\paragraph{The line under comment.} Light falls through an electrolyte onto a flat p-type semiconductor and metal grows on the lit face. If every collected photoelectron reduces metal ions, the growth speed is
\begin{equation}
v=\frac{V_m\,e\,P}{nF}\,Q,\qquad Q=1-\frac{\exp(-aW)}{1+aL}.
\label{eq:v}
\end{equation}
Here $V_m$ is the molar volume of the deposit, $n$ the number of electrons that turn one ion into one metal atom, $e$ the elementary charge and $F$ the Faraday constant. $P$ is the number of photons absorbed in the semiconductor per area and time, $a$ its absorption coefficient, $W$ the width of its depletion layer and $L$ the diffusion length of electrons in the neutral material behind that layer. The depth $x$ is zero at the lit face and grows into the crystal. Electron fluxes count as positive when they run towards that face.

\paragraph{Comment 1, at ``$eP/(nF)$'': where the charge goes.} The Faraday constant is $F=eN_A$, so the elementary charge cancels:
\begin{equation}
v=\frac{V_m}{N_A}\,\frac{PQ}{n}.
\label{eq:count}
\end{equation}
$V_m/N_A$ is the film volume per metal atom, and $PQ/n$ is the number of atoms added per area and time. Their product is a length per time. The formula is thus a count of atoms, and the photocurrent density $j=ePQ$ is the same count expressed as charge.

\paragraph{Comment 2, at ``$P$'': which photons are meant.} Photons reflected at the face or absorbed in the growing film are not part of $P$. The crystal is taken as so thick that no light leaves its back, and then each photon that enters it is absorbed in it. The flux left at depth $x$ is $P\exp(-ax)$, and the generation rate per volume is its loss per depth,
\begin{equation}
G(x)=aP\exp(-ax),\qquad \int_0^\infty G\,dx=P,
\label{eq:G}
\end{equation}
with one electron per absorbed photon.

\paragraph{Comment 3, at ``depletion width'': why this layer collects.} In the layer $0<x<W$ the holes are gone and the ionised acceptors, of density $N$, leave the charge density $-eN$. With zero field at $x=W$, Gauss's law gives the field
\begin{equation}
E(x)=\frac{eN}{\varepsilon\varepsilon_0}\,(W-x),
\end{equation}
which points into the crystal. The force on an electron is $-eE$ and points to the lit face. Integration of $E$ over the layer gives the band bending $\phi$, expressed as a voltage:
\begin{equation}
\phi=\frac{eNW^2}{2\varepsilon\varepsilon_0}
\quad\Longrightarrow\quad
W=\sqrt{\frac{2\varepsilon\varepsilon_0\phi}{eN}}.
\label{eq:W}
\end{equation}
The premise of full collection says that each electron born in this layer, or brought to its inner edge, reaches the face and reduces an ion before it recombines. The layer's own share of the absorbed photons is
\begin{equation}
\frac1P\int_0^W G\,dx=1-\exp(-aW).
\label{eq:layer}
\end{equation}
What remains is the share of the neutral region $x>W$. The two derivations below find it in different ways.

\paragraph{Comment 4, first derivation: the density of electrons.} Let $u(x)$ be the rise of the electron density that the light causes in the neutral region. There is no field there, the electrons diffuse with coefficient $D$, and they recombine at the rate $u/\tau$ with a constant lifetime $\tau$. The diffusion length is defined by $L^2=D\tau$. In the steady state
\begin{equation}
D\,u''-\frac{u}{\tau}+aP\exp(-ax)=0,\qquad x>W.
\label{eq:ode}
\end{equation}
The depletion layer removes arriving electrons at once, so $u(W)=0$. Deep in the crystal the light has died out, so $u\to0$ as $x\to\infty$.

Try $u=C\exp(-ax)$ as a particular solution. It requires $C(Da^2-1/\tau)=-aP$, hence $C=aP\tau/(1-a^2L^2)$ for $aL\neq1$. The homogeneous solutions are $\exp(\pm x/L)$. The growing one is excluded by the condition at large depth, and the condition at $W$ fixes the other:
\begin{equation}
u(x)=\frac{aP\tau}{1-a^2L^2}\left[\exp(-ax)-\exp\!\left(-aW-\frac{x-W}{L}\right)\right].
\label{eq:u}
\end{equation}
The electron flux towards the face at the layer's edge is $+Du'(W)$, because electrons diffuse down their gradient and the density rises with depth at that point. With $D\tau=L^2$,
\begin{align}
Du'(W)&=\frac{aPL^2}{1-a^2L^2}\left(\frac1L-a\right)\exp(-aW)\nonumber\\
&=\frac{aPL\,(1-aL)}{(1-aL)(1+aL)}\exp(-aW)
=P\exp(-aW)\,\frac{aL}{1+aL}.
\label{eq:flux}
\end{align}
Divide by $P$ and add the layer's share \eqref{eq:layer}:
\begin{equation}
Q=1-\exp(-aW)+\exp(-aW)\frac{aL}{1+aL}
=1-\frac{\exp(-aW)}{1+aL}.
\label{eq:Q}
\end{equation}
Insertion in \eqref{eq:count} gives \eqref{eq:v}.

\paragraph{Comment 5, at the denominator $1-a^2L^2$: the case $aL=1$.} The profile \eqref{eq:u} has the form $0/0$ when the absorption length $1/a$ equals $L$. The source then has the shape of a homogeneous solution, and the particular solution takes a linear factor:
\begin{equation}
u(x)=\frac{P}{2D}\,(x-W)\exp(-ax).
\end{equation}
It vanishes at $W$ and at infinite depth. Its second derivative contributes the term $-2a$ times the prefactor and the exponential, which balances the source in \eqref{eq:ode}. The flux is $Du'(W)=\tfrac12P\exp(-aW)$, and \eqref{eq:flux} gives the same value at $aL=1$. The growth speed therefore passes through this point without a break.

\paragraph{Comment 6, second derivation: the fate of one electron.} This route uses no density and no differential equation. Put the neutral region on planes a distance $s$ apart, with one plane at $x=W$. An electron hops to the plane on its left at the rate $k$, to the plane on its right at the same rate $k$, and recombines at the rate $1/\tau$. Hops occur at the total rate $2k$ and each adds $s^2$ to the mean square displacement. Diffusion demands a growth of $2D$ per time, so $k=D/s^2$.

Let $r$ be the probability that the electron ever reaches the next plane on its left. Consider its first event. A hop to the left succeeds at once. After a hop to the right the electron must gain two planes, one after the other. The walk has no memory and every plane has the same rates, so this happens with probability $r^2$. Recombination ends the attempt. Therefore
\begin{equation}
r=\frac{k+k\,r^2}{2k+1/\tau}=\frac{1+r^2}{2+g},\qquad g=\frac{1}{k\tau}=\frac{s^2}{L^2},
\label{eq:r}
\end{equation}
or $r^2-(2+g)r+1=0$. The two roots are positive, their product is 1 and their sum exceeds 2. One root lies below 1 and the other above it, and a probability must be the lower one. Write it as $r=\exp(-\theta)$ with $\theta>0$. Division of the quadratic by $r$ gives $2\cosh\theta=2+g$, hence
\begin{equation}
4\sinh^2\frac{\theta}{2}=\frac{s^2}{L^2},\qquad
\theta=2\,\mathrm{arsinh}\,\frac{s}{2L}.
\end{equation}
An electron born a distance $y$ behind the layer must gain $y/s$ planes. Its chance is $r^{y/s}=\exp(-\theta y/s)$. As $s\to0$, the ratio $\theta/s$ tends to $1/L$, and the chance of collection becomes
\begin{equation}
p(y)=\exp(-y/L).
\label{eq:p}
\end{equation}

Now average over the birthplace. A photon is absorbed between $x$ and $x+dx$ with probability $a\exp(-ax)\,dx$. Electrons born in the layer are collected with probability 1, those behind it with probability $p(x-W)$:
\begin{align}
Q&=\int_0^W a\exp(-ax)\,dx+\int_0^\infty a\exp(-aW-ay)\exp(-y/L)\,dy\nonumber\\
&=1-\exp(-aW)+\exp(-aW)\frac{a}{a+1/L}
=1-\frac{\exp(-aW)}{1+aL}.
\end{align}
With $P$ photons per area and time, $PQ$ electrons arrive, and \eqref{eq:count} again gives \eqref{eq:v}.

\paragraph{Comment 7, at the fraction: what is subtracted.} The term $\exp(-aW)/(1+aL)$ is a probability of loss in two stages. The photon first passes the depletion layer unabsorbed, with probability $\exp(-aW)$. Its electron then recombines before it reaches the layer, with probability $1-aL/(1+aL)=1/(1+aL)$. The density route says the same, since the integral of $u/\tau$ over the neutral region equals $P\exp(-aW)/(1+aL)$.

Two limits follow. For $L\to0$ the layer alone collects and $Q=1-\exp(-aW)$. For $W\to0$ diffusion alone collects and $Q=aL/(1+aL)$.

\paragraph{Comment 8, at ``$W$'' and ``$L$'': they are not interchangeable.} Differentiation gives
\begin{equation}
\frac{\partial Q}{\partial W}=\frac{a\exp(-aW)}{1+aL},\qquad
\frac{\partial Q}{\partial L}=\frac{a\exp(-aW)}{(1+aL)^2}.
\end{equation}
A small increase of $W$ raises the growth speed by $1+aL$ times as much as an equal increase of $L$. The reason lies in \eqref{eq:p}: for an electron born a distance $y$ behind the layer, a small step $dW$ raises the chance of collection by $p\,dW/L$, and a small step $dL$ raises it by $p\,y\,dL/L^2$. The mean of $y$ over the electrons collected from the neutral region, weighted by $\exp(-ay)\,p(y)$, is $L/(1+aL)$, so for equal steps the total gains stand in the ratio $1+aL$.

The formula also separates the two lengths. From \eqref{eq:Q},
\begin{equation}
-\ln(1-Q)=aW+\ln(1+aL).
\end{equation}
If $Q$ is known at several band bendings, and thus by \eqref{eq:W} at several $W$, a plot of the left side against $W$ is a straight line. Its slope is $a$, and its intercept $\ln(1+aL)$ then gives $L$.

\paragraph{Comment 9, numbers: a model of Cu on p-InP.} The light has a wavelength of 780 nm, and 100 W/m$^2$ of it enter the crystal at 300 K. The photon energy is 1.59 eV. The band gap of InP is 1.35 eV (compiled value, Wing 2021), so one photon can create an electron--hole pair, and its energy does not suffice for two. The absorbed flux is the entering irradiance divided by the photon energy, $P=$ 3.93 × 10¹⁶ cm$^{-2}$\,s$^{-1}$.

The static dielectric constant of InP is 12.34 (compiled value, Rakita 2019). The other inputs are assumed parameters of the model: an acceptor density of 10¹⁷ cm$^{-3}$, a band bending of 0.6 V, an absorption coefficient of 3 × 10⁴ cm$^{-1}$, an electron diffusion length of 1000 nm and a deposit with a molar volume of 7 cm$^3$/mol. The ion is Cu$^{2+}$, so $n=2$. The results are those of the model.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value\\
\hline
Depletion width $W$ & 90.5 nm\\
$aW$ & 0.271\\
$aL$ & 3\\
Share collected from the layer & 0.238\\
Share collected by diffusion & 0.572\\
Share lost & 0.191\\
Collected fraction $Q$ & 0.809\\
Photocurrent density $ePQ$ & 5.09 mA/cm$^2$\\
Growth speed $v$ & 1.85 nm/s\\
\hline
\end{tabular}
\end{center}

Diffusion brings in more electrons than the layer generates. An added nanometre of $W$ still counts 4 times as much as an added nanometre of $L$.

The plot below shows $Q$ and its two shares against the absorption coefficient $a$, with $W$ fixed at 90.5 nm and $L$ at 1000 nm. Diffusion supplies the larger share where absorption is weak, but its share passes through a maximum and falls as more of the light is absorbed within the depletion layer. The total $Q$ rises throughout.

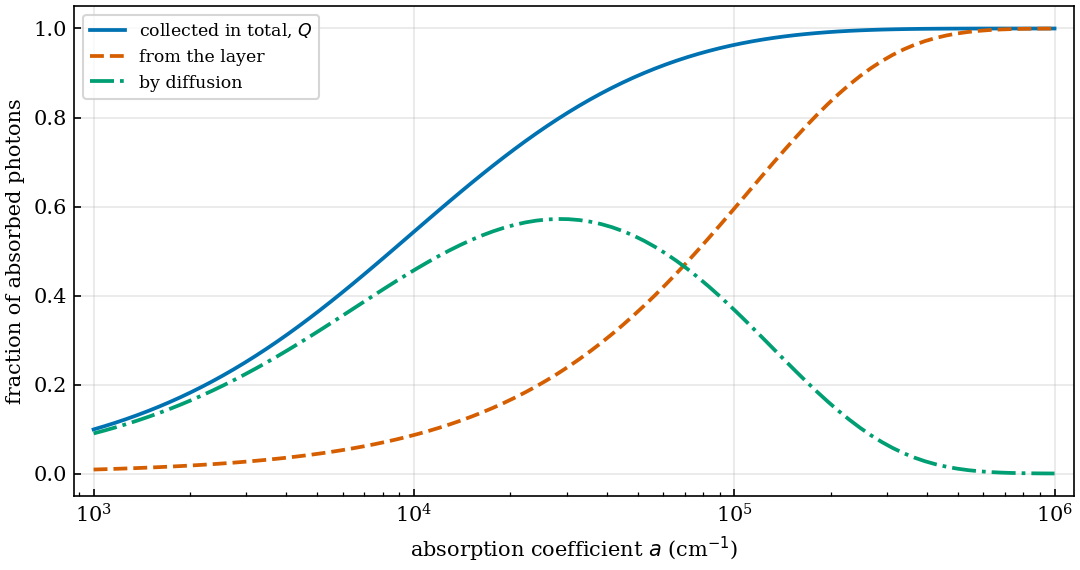

\paragraph{Comment 10, at ``every collected photoelectron reduces metal ions'': the ions must arrive.} The film takes up $PQ/n$ ions per area and time. Let the ions diffuse with coefficient $D_i$ through a stagnant layer of thickness $\delta$, without migration, from a bulk of molar concentration $c$. The concentration at the face cannot fall below zero, so the steady supply is at most $N_AD_ic/\delta$. The light sets the rate if
\begin{equation}
c>\frac{PQ\,\delta}{nN_AD_i}.
\end{equation}
With an assumed $D_i$ of 5 × 10⁻⁶ cm$^2$/s and an assumed $\delta$ of 100 $\mu$m, the bound is 52.8 mol/m$^3$. A bath with 200 mol/m$^3$ of Cu$^{2+}$ meets it.

\paragraph{Comment 11, at ``growth speed'': the film shades its source.} Let $P$ change so slowly that the electrons stay in the steady state of \eqref{eq:ode}. Equation \eqref{eq:v} then holds at each instant with the $P$ of that instant. Suppose that a film of thickness $h$ passes the fraction $\exp(-bh)$ of the light, that reflection stays fixed, that electrons cross the film to its outer face, and that $W$ and $L$ do not change. With $v_0$ the speed on the bare face,
\begin{equation}
\frac{dh}{dt}=v_0\exp(-bh)\quad\Longrightarrow\quad
h(t)=\frac1b\ln(1+bv_0t),
\end{equation}
because separation of variables gives $[\exp(bh)-1]/b=v_0t$ for $h(0)=0$. For an assumed $b$ of 5 × 10⁵ cm$^{-1}$ the model film is 37.6 nm thick after 60 s. At the constant speed $v_0$ it would be 111 nm.

\paragraph{Comment 12: what each route assumes.} Both routes share these premises:
\begin{itemize}
\item The problem is one-dimensional, the light has one absorption coefficient, and the crystal is thick compared with $1/a$ and $L$.
\item Each absorbed photon yields one electron.
\item The neutral region has no field, and $D$ and $\tau$ are constants there, independent of the light.
\item No electron is lost in the depletion layer or at the face, and each one collected serves the reduction of ions to metal that stays in the film.
\item The growth counted is that caused by light.
\end{itemize}

The density route assumes in addition a steady state, Fick's law for a smooth density, and $u(W)=0$. It yields the profile \eqref{eq:u}, and with it the places where electrons are lost.

The single-electron route assumes that electrons move independently, that hops and recombination have no memory, that the first arrival at $W$ is final, and that the hop length is small compared with $L$ and with the distance travelled. It needs no steady state. At constant $W$ the fate of an electron does not depend on when it is born, so a light pulse that delivers $M$ absorbed photons per area gives on average $MQ$ collected electrons per area. The thickness added by the pulse is $V_mMQ/(nN_A)$, whatever the shape of the pulse in time, as long as the shared premises hold and $W$ stays constant throughout.